## Problem: locating a buried defect peak

A Schottky contact on proton-implanted n-type silicon is held at 300 K. Depth $x$ is measured from the metal at $x=0$. The model contains one electron trap, with density $N_t(x)$ much smaller than the net doping.

**Data**

- Contact area: $A=$ 1 mm².
- Relative permittivity: $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K).
- Steady capacitance at reverse bias: $C=$ 20 pF.
- Net doping at the reverse-bias depletion edge: $N_d(W)=$ 1.1 × 10¹⁵ cm⁻³.
- Net doping throughout the region scanned by the pulses: $N_p=$ 10¹⁵ cm⁻³.
- Fermi level minus trap level in the neutral material of that region: $E_F-E_t=$ 0.25 eV, an assumed value.

Four filling pulses, each returning to the same reverse bias, give these made-up readings:

| Pulse $i$ | Capacitance during pulse, $C_i$ (pF) | Transient amplitude, $\lvert\Delta C_i\rvert$ (pF) |
|---|---|---|
| 1 | 44 | 0.0460 |
| 2 | 38 | 0.0400 |
| 3 | 33.5 | 0.0200 |
| 4 | 30 | 0.0110 |

Here $\Delta C=C(0^+)-C(\infty)$, with time counted from the end of the pulse. Pulse $i$ fills every trap deeper than a boundary $x_i$ and none shallower. Reverse bias then empties all traps down to at least $x_4$. Find the mean trap density in each of the three slices between neighbouring boundaries.

## Solution

### Step 1: From trapped charge to capacitance

**Predict:** does a trapped electron make the depletion region wider or narrower at fixed bias?

In the depletion approximation, integrating Poisson's equation twice gives the total band bending in volts:

$$\psi=\frac{1}{\varepsilon_r\varepsilon_0}\int_0^W x\,\rho(x)\,dx .$$

An excess density $n_t(x)$ of trapped electrons lowers $\rho$ by $q\,n_t$. Since $\psi$ is fixed, the edge must move by $\delta W$ to restore the integral. To first order in $n_t$,

$$W N_d(W)\,\delta W=\int_0^W x\,n_t(x)\,dx .$$

So the region widens. Because $C=\varepsilon_r\varepsilon_0A/W$,

$$\frac{\Delta C}{C}=-\frac{\delta W}{W}=-\frac{1}{N_d(W)W^2}\int_0^W x\,n_t(x)\,dx .$$

The doping enters at $W$, where the edge moves.

### Step 2: Subtract two transients

**Predict:** pulse 1 fills traps beyond $x_1$, and pulse 2 fills traps beyond $x_2>x_1$. What survives in the difference?

The contributions from beyond $x_2$ cancel, leaving the slice $x_1<x<x_2$. With $\delta(\Delta C)=\Delta C_1-\Delta C_2$,

$$\boxed{\frac{|\delta(\Delta C)|}{C}=\frac{N_t\,(x_2^2-x_1^2)}{2N_d(W)W^2}}$$

For a density that varies inside the slice, $N_t$ is the mean weighted by depth, $\int xN_t\,dx\big/\int x\,dx$. The same formula serves each neighbouring pair.

### Step 3: Find the filling boundaries

**Predict:** is $x_i$ the depletion edge $W_i$ during the pulse, or does it lie closer to the metal?

At a distance $\lambda$ inside the edge, the bands have risen by $q^2N_p\lambda^2/(2\varepsilon_r\varepsilon_0)$. The trap level crosses the Fermi level when this rise equals $E_F-E_t$:

$$\lambda=\sqrt{\frac{2\varepsilon_r\varepsilon_0(E_F-E_t)}{q^2N_p}}=\text{0.569 µm}.$$

The boundary therefore lies closer to the metal:

$$x_i=W_i-\lambda,\qquad W_i=\frac{\varepsilon_r\varepsilon_0A}{C_i}.$$

| Pulse | $W_i$ (µm) | $x_i$ (µm) |
|---|---|---|
| 1 | 2.35 | 1.79 |
| 2 | 2.73 | 2.16 |
| 3 | 3.09 | 2.52 |
| 4 | 3.45 | 2.88 |

At reverse bias, $W=\varepsilon_r\varepsilon_0A/C=$ 5.18 µm.

### Step 4: Calculate the profile

Solve the boxed relation for the density:

$$N_t=\frac{2N_d(W)W^2}{x_{i+1}^2-x_i^2}\,\frac{|\delta(\Delta C)|}{C}.$$

For the middle slice, the factors are:

- $2N_d(W)=$ 2.20 × 10¹⁵ cm⁻³
- $W^2=$ 26.8 µm²
- $x_3^2-x_2^2=$ 1.71 µm²
- $|\delta(\Delta C)|/C=$ (0.0200 pF)/(20 pF) $=$ 0.00100

The square micrometres and picofarads cancel, leaving cm⁻³.

| Slice (µm) | $\lvert\delta(\Delta C)\rvert$ (pF) | Mean $N_t$ (cm⁻³) |
|---|---|---|
| 1.79 to 2.16 | 0.00600 | 1.21 × 10¹³ |
| 2.16 to 2.52 | 0.0200 | **3.44 × 10¹³** |
| 2.52 to 2.88 | 0.00900 | 1.36 × 10¹³ |

The middle slice has the largest mean density. These densities belong to the model because $\lambda$ uses the assumed trap level.

### Step 5: Check the answer

**Predict:** if you used $W_i$ in place of $x_i$, would the calculated density rise or fall?

Since

$$W_{i+1}^2-W_i^2=x_{i+1}^2-x_i^2+2\lambda(x_{i+1}-x_i),$$

the denominator grows and the density falls. The middle slice would give 2.77 × 10¹³ cm⁻³.

The middle slice keeps the largest mean density at every trap level shown, although all three densities rise with $E_F-E_t$. The curves give $N_t$ in each slice as the assumed $E_F-E_t$ is varied, with the capacitance readings, $N_d(W)=$ 1.1 × 10¹⁵ cm⁻³ and $N_p=$ 10¹⁵ cm⁻³ held fixed. At the left edge $\lambda=0$, so the densities there are the ones obtained by using $W_i$ in place of $x_i$.

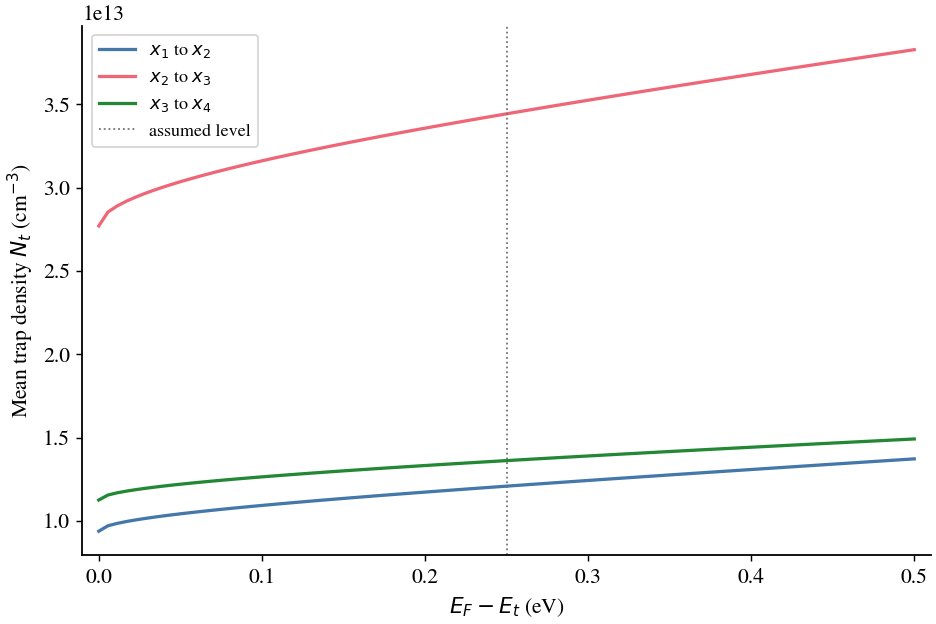

Now put the correct middle-slice density back into the charge balance without linearising. Take the doping as $N_d(W)$ over the small distance that the edge moves, and fill this slice alone:

$$\frac{N_d(W)}{2}\left[(W+\delta W)^2-W^2\right]=\frac{N_t}{2}(x_3^2-x_2^2).$$

The resulting capacitance change has magnitude 0.01997 pF, against the input difference of 0.02000 pF. For this slice, the unlinearised balance differs from the linear result by 0.15%.